# The two-vibron bound state of an anharmonic lattice

## Model and conventions

Consider $N$ identical oscillators, one on each site of a Bravais lattice with periodic boundary conditions, such as the stretching modes of an ordered layer of Si–H bonds. A quantum of this vibration is a **vibron**. A **biphonon** is a state of two vibrons whose energy lies outside the band of two free vibrons with the same total wave vector. The derivation rests on three premises.

1. An isolated oscillator has the levels $\mathcal E(0)=0$, $\mathcal E(1)=E_0$ and $\mathcal E(2)=2E_0-\Delta$. The on-site anharmonicity $\Delta=2\mathcal E(1)-\mathcal E(2)$ is positive.
2. A vibron hops to each of its $z$ nearest neighbours, at displacements $\boldsymbol\delta$, with a real amplitude $J$. The hopping has harmonic-oscillator matrix elements.
3. The number of vibrons is conserved, and the oscillators are coupled to no other degree of freedom.

Let $b_{\mathbf n}^\dagger$ create a vibron at the site with position $\mathbf n$, with $[b_{\mathbf m},b_{\mathbf n}^\dagger]=\delta_{\mathbf{mn}}$. Measured from the ground state $|0\rangle$, the Hamiltonian is

$$H=E_0\sum_{\mathbf n}b_{\mathbf n}^\dagger b_{\mathbf n}+J\sum_{\mathbf n,\boldsymbol\delta}b_{\mathbf n+\boldsymbol\delta}^\dagger b_{\mathbf n}-\frac{\Delta}{2}\sum_{\mathbf n}b_{\mathbf n}^\dagger b_{\mathbf n}^\dagger b_{\mathbf n}b_{\mathbf n}.\tag{1}$$

The plus sign before $J$ fixes its sign convention. On a site holding $v$ quanta the last term equals $-\Delta v(v-1)/2$. It vanishes for $v=0$ and $v=1$ and equals $-\Delta$ for $v=2$, so it acts as an attraction between two vibrons on the same site.

## Step 1: One vibron

Call the first two terms of (1) $H_0$. The commutation rule gives

$$[H_0,b_{\mathbf n}^\dagger]=E_0b_{\mathbf n}^\dagger+J\sum_{\boldsymbol\delta}b_{\mathbf n+\boldsymbol\delta}^\dagger.\tag{2}$$

The anharmonic term gives zero on a single vibron. The plane wave $N^{-1/2}\sum_{\mathbf n}e^{i\mathbf k\cdot\mathbf n}b_{\mathbf n}^\dagger|0\rangle$ is therefore an eigenstate, with energy

$$\varepsilon(\mathbf k)=E_0+J\gamma(\mathbf k),\qquad \gamma(\mathbf k)=\sum_{\boldsymbol\delta}\cos(\mathbf k\cdot\boldsymbol\delta).\tag{3}$$

The sine terms cancel because the neighbours come in pairs $\pm\boldsymbol\delta$.

## Step 2: The wave equation for two vibrons

A general two-vibron state is

$$|\Psi\rangle=\frac1{\sqrt2}\sum_{\mathbf m,\mathbf n}\psi(\mathbf m,\mathbf n)\,b_{\mathbf m}^\dagger b_{\mathbf n}^\dagger|0\rangle.$$

The creation operators commute, so $\psi$ is taken symmetric in its arguments. The norm is then $\sum|\psi|^2=1$, and $\psi(\mathbf n,\mathbf n)$ is the amplitude for finding oscillator $\mathbf n$ in its level $v=2$.

Apply $H$ to this state. By (2), $H_0$ acts on each of the two creation operators in turn. The anharmonic term multiplies the terms with $\mathbf m=\mathbf n$ by $-\Delta$ and removes the others. Equating coefficients in $H|\Psi\rangle=E|\Psi\rangle$ gives

$$(E-2E_0)\,\psi(\mathbf m,\mathbf n)=J\sum_{\boldsymbol\delta}\big[\psi(\mathbf m+\boldsymbol\delta,\mathbf n)+\psi(\mathbf m,\mathbf n+\boldsymbol\delta)\big]-\Delta\,\delta_{\mathbf{mn}}\,\psi(\mathbf n,\mathbf n).\tag{4}$$

## Step 3: The bound-state condition

Equation (4) is unchanged when both vibrons are shifted by the same lattice vector, so the total wave vector $\mathbf K$ is conserved. At fixed $\mathbf K$, expand

$$\psi(\mathbf m,\mathbf n)=\frac1N\sum_{\mathbf q}c_{\mathbf q}\,e^{i(\mathbf K/2+\mathbf q)\cdot\mathbf m}\,e^{i(\mathbf K/2-\mathbf q)\cdot\mathbf n}.$$

Here $\mathbf q$ runs over the $N$ values for which $\mathbf K/2+\mathbf q$ is an allowed wave vector. Symmetry requires $c_{-\mathbf q}=c_{\mathbf q}$, and normalisation requires $\sum|c_{\mathbf q}|^2=1$. Without the anharmonic term, each plane wave has the energy

$$\Omega_{\mathbf K}(\mathbf q)=\varepsilon(\mathbf K/2+\mathbf q)+\varepsilon(\mathbf K/2-\mathbf q).$$

As $N\to\infty$ these energies fill an interval, the **two-vibron continuum** at $\mathbf K$.

Define $C=\sum_{\mathbf q}c_{\mathbf q}$, so that $\psi(\mathbf n,\mathbf n)=e^{i\mathbf K\cdot\mathbf n}C/N$. Insert the expansion in (4) and use $\delta_{\mathbf{mn}}=N^{-1}\sum_{\mathbf q}e^{i(\mathbf K/2+\mathbf q)\cdot(\mathbf m-\mathbf n)}$. Comparing the coefficients of each plane wave gives

$$\big[\Omega_{\mathbf K}(\mathbf q)-E\big]\,c_{\mathbf q}=\frac{\Delta\,C}{N}.\tag{5}$$

For $E$ outside the continuum the bracket does not vanish. Then $C\ne0$, since otherwise every $c_{\mathbf q}$ would be zero. Divide by the bracket, sum over $\mathbf q$ and cancel $C$:

$$\boxed{1=\Delta\,\frac1N\sum_{\mathbf q}\frac{1}{\varepsilon(\mathbf K/2+\mathbf q)+\varepsilon(\mathbf K/2-\mathbf q)-E}}\tag{6}$$

The amplitudes from (5) are even in $\mathbf q$, as required. Above the continuum every term of (6) is negative, so a bound state must lie below it.

From here on take $N\to\infty$, and write $\langle\cdots\rangle$ for the average of $\mathbf q$ over the Brillouin zone. Introduce the depth $x=2E_0-E$ and the pair hopping energy $u=\Omega_{\mathbf K}-2E_0$. The addition theorem for cosines turns (3) into

$$u=2J\sum_{\boldsymbol\delta}\cos\frac{\mathbf K\cdot\boldsymbol\delta}{2}\,\cos(\mathbf q\cdot\boldsymbol\delta).\tag{7}$$

Condition (6) becomes

$$\Delta\,G(\mathbf K,x)=1,\qquad G(\mathbf K,x)=\left\langle\frac1{x+u}\right\rangle,\tag{8}$$

where $G$ is the **lattice Green function** of the pair.

The lower edge of the continuum is at $x_e=-\min u$. For $x>x_e$, $G$ is positive and falls monotonically to zero as $x$ grows. Equation (8) therefore has at most one root there, and it has one if and only if

$$\Delta>\Delta_c(\mathbf K)=\lim_{x\to x_e^+}\frac1{G(\mathbf K,x)}.\tag{9}$$

The probability that both vibrons occupy the same site is $Z=\sum_{\mathbf n}|\psi(\mathbf n,\mathbf n)|^2=|C|^2/N$. Inserting (5) in the normalisation gives $\Delta^2Z\langle(x+u)^{-2}\rangle=1$, or

$$Z=-\frac{1}{\Delta^2\,\partial G/\partial x}=\frac{dx}{d\Delta}.\tag{10}$$

The second form follows by differentiating $G=1/\Delta$ with respect to $\Delta$.

## Step 4: The chain

For a chain of spacing $a$, the neighbours are at $\pm a$, and (7) gives $u=w\cos qa$ with $w=4J\cos(Ka/2)$. The substitution $\tau=\tan(\theta/2)$ evaluates the required average for $A>|B|$:

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{A+B\cos\theta}=\frac1\pi\int_{-\infty}^{\infty}\frac{d\tau}{(A+B)+(A-B)\tau^2}=\frac1{\sqrt{A^2-B^2}}.\tag{11}$$

Thus $G=(x^2-w^2)^{-1/2}$, and (8) gives $x^2=\Delta^2+w^2$. The biphonon band is

$$\boxed{E(K)=2E_0-\sqrt{\Delta^2+16J^2\cos^2(Ka/2)}}\tag{12}$$

The continuum begins at $2E_0-|w|$. The biphonon lies below this edge by $\sqrt{\Delta^2+w^2}-|w|$, which is positive for every $K$ and every $\Delta>0$. By (10), its same-site probability is $Z=\Delta/\sqrt{\Delta^2+w^2}$.

The band has its minimum at $K=0$ and its maximum at $K=\pi/a$, where $w=0$ and $Z=1$. Its width is

$$W=\sqrt{\Delta^2+16J^2}-\Delta=\frac{8J^2}{\Delta}-\frac{32J^4}{\Delta^3}+\cdots,\tag{13}$$

where the binomial series converges for $4|J|<\Delta$. For $\Delta\gg|J|$ the width tends to $8J^2/\Delta$, while the one-vibron band has the width $4|J|$.

## Step 5: Strong anharmonicity on any lattice

Equation (7) bounds $|u|$ by $2z|J|$. For $\Delta\gg z|J|$, expand (8) as a geometric series in $u/x$. Since $\langle u\rangle=0$, multiplying by $x$ gives

$$x=\Delta\left[1+\frac{\langle u^2\rangle}{x^2}-\frac{\langle u^3\rangle}{x^3}+\cdots\right].$$

The average $\langle\cos(\mathbf q\cdot\boldsymbol\delta)\cos(\mathbf q\cdot\boldsymbol\delta')\rangle$ equals $1/2$ for $\boldsymbol\delta'=\pm\boldsymbol\delta$ and zero otherwise. Hence

$$\langle u^2\rangle=4J^2\sum_{\boldsymbol\delta}\cos^2\frac{\mathbf K\cdot\boldsymbol\delta}{2}=2J^2\,[z+\gamma(\mathbf K)].$$

Setting $x=\Delta$ inside the bracket of the series yields

$$E(\mathbf K)=2E_0-\Delta-\frac{2J^2}{\Delta}\,[z+\gamma(\mathbf K)]+O\!\left(\frac{J^3}{\Delta^2}\right).\tag{14}$$

Comparison with (3) shows that the pair moves like one particle with the hopping amplitude $-2J^2/\Delta$. In the chain $\gamma$ runs from $-2$ to $2$, which reproduces the width $8J^2/\Delta$.

Compared with the exact band (12) of the chain, the approximation (14) lies too low, most of all at $K=0$, and agrees with it at $K=\pi/a$. The figure shows both over half the Brillouin zone for $\Delta=3|J|$ and $\Delta=6|J|$, together with the lower edge of the continuum. At the larger anharmonicity the biphonon band is flatter and lies farther below the edge, and (14) already follows it closely.

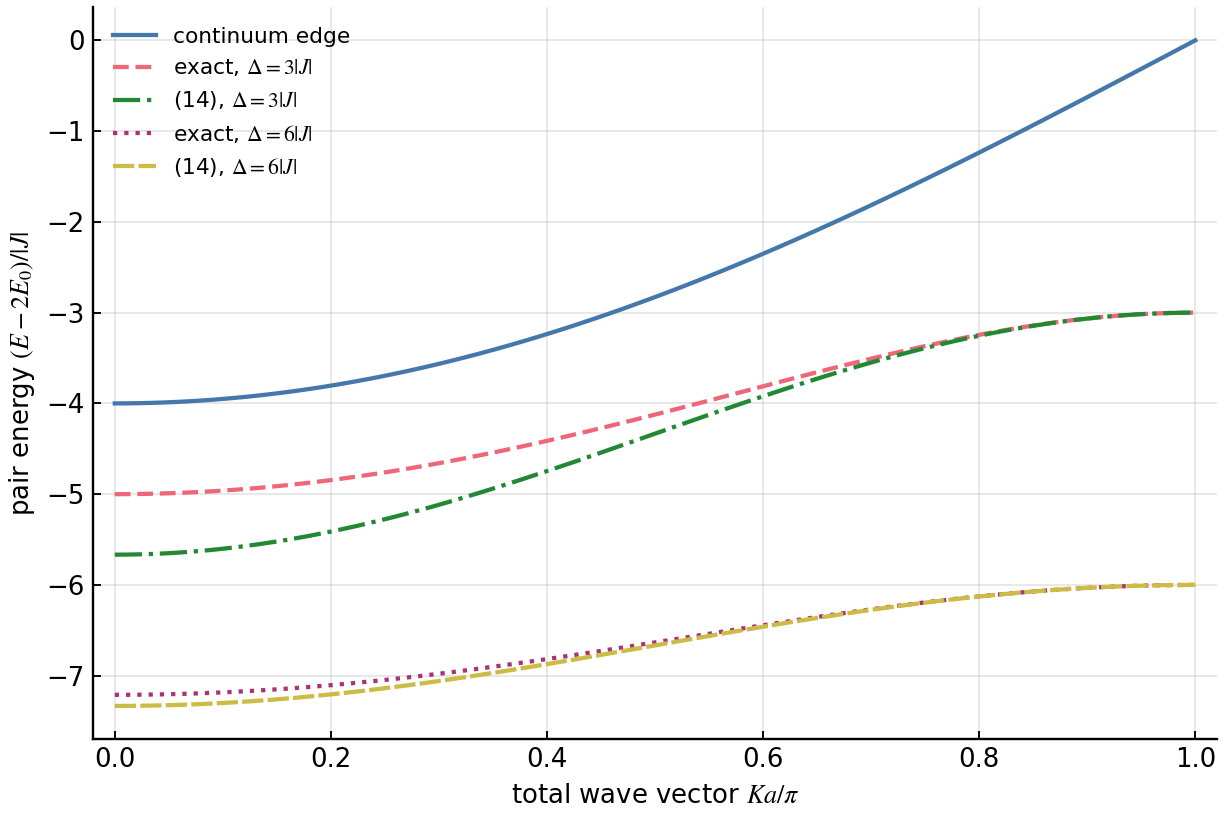

## Step 6: Dimension and the binding threshold

By (9), a threshold exists when $G$ stays finite at the continuum edge. Let $p$ be the distance in $\mathbf q$ from a minimum of $u$. Because $u$ is smooth, $x_e+u\le\kappa p^2$ for some constant $\kappa>0$ within a small radius $p_0$. In $d$ dimensions, with $x=x_e+\eta$,

$$G\ge\text{const}\times\int_0^{p_0}\frac{p^{d-1}\,dp}{\eta+\kappa p^2}.$$

As $\eta\to0$ this integral diverges as $\eta^{-1/2}$ for $d=1$ and as $\ln(1/\eta)$ for $d=2$. **In one and two dimensions, any positive $\Delta$ binds the pair.**

For three dimensions take a simple cubic lattice of spacing $a$, with $|K_i|\le\pi/a$ and $g_i=\cos(K_ia/2)$. Put $\theta_i=q_ia$, shifted by $\pi$ if $J>0$. Equation (7) then gives $x_e+u=4|J|\sum_i g_i(1-\cos\theta_i)$, so

$$\frac1{\Delta_c(\mathbf K)}=\frac1{4|J|}\left\langle\frac1{\sum_{i=1}^3g_i(1-\cos\theta_i)}\right\rangle.\tag{15}$$

For $|\theta_i|\le\pi$ one has $1-\cos\theta_i\ge2\theta_i^2/\pi^2$. If all $g_i$ are positive, the volume element $p^2dp$ therefore cancels the singularity, and the average is finite.

At $\mathbf K=0$ all $g_i=1$, and the average is Watson's integral for the simple cubic lattice,

$$I_W=\frac{\sqrt6}{96\pi^3}\,\Gamma\!\left(\tfrac1{24}\right)\Gamma\!\left(\tfrac5{24}\right)\Gamma\!\left(\tfrac7{24}\right)\Gamma\!\left(\tfrac{11}{24}\right).$$

Its value is 0.5055, so binding at $\mathbf K=0$ requires $\Delta/|J|>4/I_W$, a threshold ratio of 7.914.

The threshold depends on $\mathbf K$. Reducing any $g_i$ increases the average in (15), so $\Delta_c$ is largest at the zone centre. On a zone face one $g_i$ vanishes, the average becomes two-dimensional and diverges, and $\Delta_c=0$.

## Step 7: Line positions and overtone strength

Assume that the lattice starts in its ground state and that light drives all sites in phase through the dipole operator

$$M=\sum_{\mathbf n}\left[\mu_1\,b_{\mathbf n}^\dagger+\frac{\mu_2}{\sqrt2}\,(b_{\mathbf n}^\dagger)^2\right]+\text{Hermitian conjugate}.$$

The real constants $\mu_1$ and $\mu_2$ are the $0\to1$ and $0\to2$ transition moments of one oscillator. The first term creates the $\mathbf k=0$ vibron, so the fundamental line lies at $\varepsilon(0)=E_0+zJ$.

The second term gives $\langle\Psi|M|0\rangle=\mu_2\sum_{\mathbf n}\psi^*(\mathbf n,\mathbf n)$. This sum vanishes unless $\mathbf K=0$, where its squared modulus is $\mu_2^2|C|^2=N\mu_2^2Z$. The total overtone strength, defined as the sum of squared moments over all two-vibron states, is the squared norm of the two-vibron part of $M|0\rangle$, namely $N\mu_2^2$. The biphonon thus carries the fraction $Z$ of that strength, and the continuum carries $1-Z$.

The anharmonicity read from the fundamental and biphonon lines is

$$\Delta_{\rm app}=2\varepsilon(0)-E(\mathbf K=0)=x_0+2zJ,\tag{16}$$

where $x_0$ is the root of (8) at $\mathbf K=0$. By (14), $\Delta_{\rm app}$ differs from $\Delta$ already at first order in $J$.

## Numerical illustration: a model of H/Si(111)-(1×1)

Model the surface as a triangular lattice with one Si–H stretching oscillator per site, so that $z=6$. Energies are divided by $hc$ and quoted in cm⁻¹. The assumed parameters are $E_0$ = 2080 cm⁻¹, $\Delta$ = 75 cm⁻¹ and a positive hopping $J$ = 1 cm⁻¹. The results below belong to this model and are not measured properties of the surface.

Choose primitive vectors $\mathbf a_1$ and $\mathbf a_2$ at an angle $2\pi/3$. The neighbours are at $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_1+\mathbf a_2)$. With $q_i=\mathbf q\cdot\mathbf a_i$,

$$\gamma=2[\cos q_1+\cos q_2+\cos(q_1+q_2)]=|1+e^{iq_1}+e^{-iq_2}|^2-3.$$

Thus $\gamma$ runs from $6$ at the zone centre to $-3$ at the zone corner, $q_1=q_2=2\pi/3$.

At $\mathbf K=0$, equation (7) gives $u=2J\gamma(\mathbf q)$. With $\mathbf K$ at the zone corner it gives $u=2J[\cos q_1+\cos q_2-\cos(q_1+q_2)]$, which becomes $-J\gamma(\mathbf q)$ when both $q_i$ are shifted by $\pi$. Both cases have the form $u=t\gamma$, with $t=2J$ at the centre and $t=-J$ at the corner.

Put $s=q_1+q_2$, so that $\gamma=2\cos s+4\cos(s/2)\cos(q_1-s/2)$. Averaging over $q_1$ at fixed $s$ with (11) leaves one integral:

$$G=\frac1\pi\int_0^\pi\frac{ds}{\sqrt{(x+2t\cos s)^2-16t^2\cos^2(s/2)}}.\tag{17}$$

Solving $\Delta G=1$ numerically with (17) gives the biphonon energies in the table.

| Quantity | Expression | Value (cm⁻¹) |
|---|---|---|
| Fundamental line | $E_0+6J$ | 2086.00 |
| One-vibron bandwidth | $9J$ | 9.00 |
| Lower continuum edge at $\mathbf K=0$ | $2E_0-6J$ | 4154.00 |
| Upper continuum edge at $\mathbf K=0$ | $2E_0+12J$ | 4172.00 |
| Biphonon line at $\mathbf K=0$ | $2E_0-x_0$ | 4084.70 |
| Biphonon at the zone corner | $2E_0-x$ for $t=-J$ | 4084.92 |
| Binding energy at $\mathbf K=0$ | $x_0-6J$ | 69.30 |
| Apparent anharmonicity | $x_0+12J$ | 87.30 |

From centre to corner the biphonon energy rises by 0.221 cm⁻¹; the leading term of (14), $18J^2/\Delta$, gives 0.240 cm⁻¹. Equation (10) gives $Z$ = 0.9962 at $\mathbf K=0$, which leaves 0.38 % of the overtone strength in the continuum.

Although the two vibrons share one bond with a probability of 99.6 %, the apparent anharmonicity exceeds the on-site value by 16.4 %. To recover the on-site value from the two line positions at known $J$, set $x_0=\Delta_{\rm app}-12J$ and evaluate $\Delta=1/G$ from (17) with $t=2J$.